# How much site disorder cancels the saddle gain?

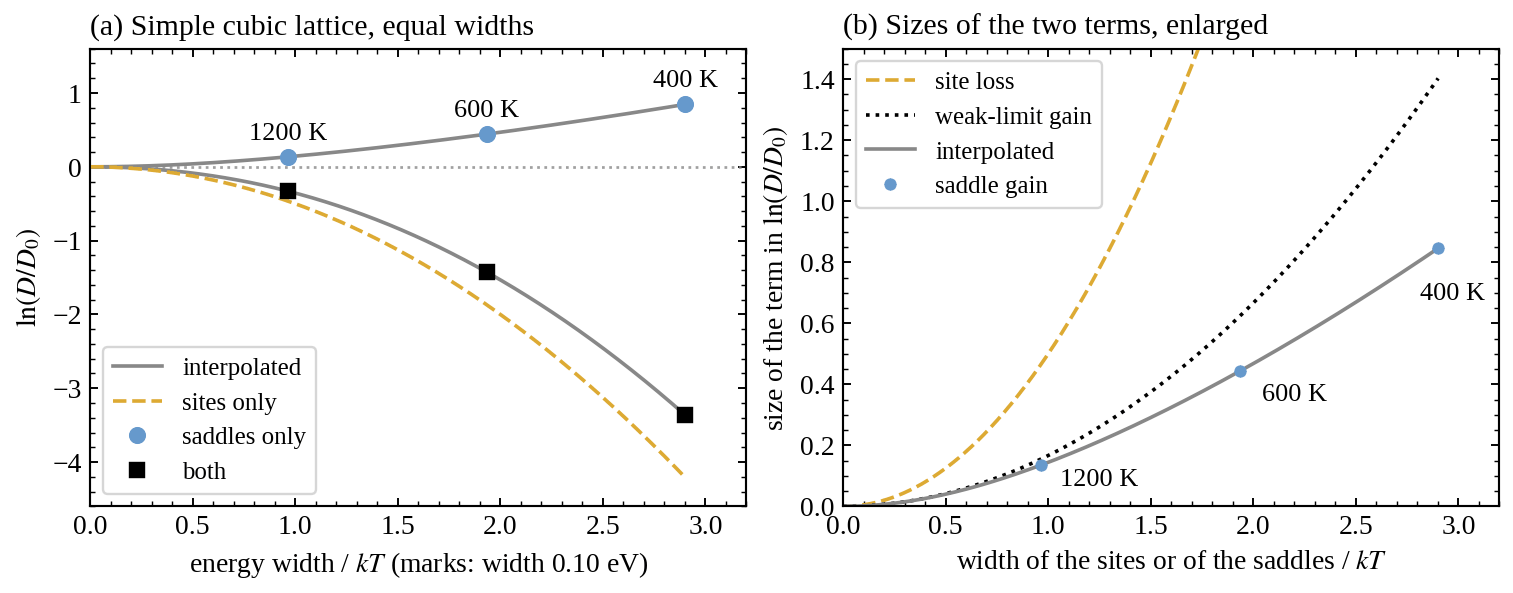

New run: a dilute defect hopping on a simple cubic lattice, with independent Gaussian scatter in the site energies, the saddle energies or both. $D_0$ is the diffusion coefficient of a uniform crystal with the same mean energies. The widths are model values, not those of a particular alloy.

With equal widths, the sites win in panel (a). So how narrow must their scatter be for the two effects to cancel, if the saddles keep their 0.10 eV?

Panel (b) can answer this, because its horizontal axis serves either width. Start at the blue 600 K point and go left, at constant height, to the yellow dashed curve. I land near 0.95. With $kT = 0.0517$ eV, the cancelling site width is $0.95 \times 0.0517 \approx 0.049$ eV.

Now the same move from the 400 K point, where $kT = 0.0345$ eV. The landing point is further right, but the product is a few meV *smaller*. The balance shifts on cooling, although no energy in the landscape has changed.

My explanation: the two terms grow differently. Site loss comes from waiting in deep sites, and on cooling the average wait is governed by ever deeper, rarer ones. For a Gaussian, the loss is half the square of width/$kT$. Saddle gain has a brake: an easy saddle helps only as far as its neighbours can feed it, and a path across the crystal must also include less easy ones. The blue points accordingly drop away from the dotted square law.

If that's right, a fixed site width of 0.050 eV should change sides between 1200 K and 400 K. Quick sum:

- **1200 K** ($kT = 0.1034$ eV): site width/$kT$ = 0.484, so the loss is $0.484^2/2 = 0.117$. The computed saddle gain is 0.136, with a sampling error of 0.001. Net: $+0.019$, so $D$ is about 2 % *above* $D_0$.
- **400 K**: site width/$kT$ = 1.45, so the loss is $1.45^2/2 = 1.05$. Subtract this from the height of the 400 K blue point. The sign has flipped, and $D$ is now nearly a fifth *below* $D_0$.

It does change sides. One frozen landscape speeds the defect up when hot and slows it down when cold, each time relative to the uniform crystal at the same temperature.

Check on the cause: replace the 400 K blue point by the dotted curve directly above it. That height exceeds 1.05, so the gain would still win. With two square laws, the cancelling width would stay at $0.10/\sqrt{3} \approx 0.058$ eV at every temperature. The reversal comes from the gap between dotted and grey.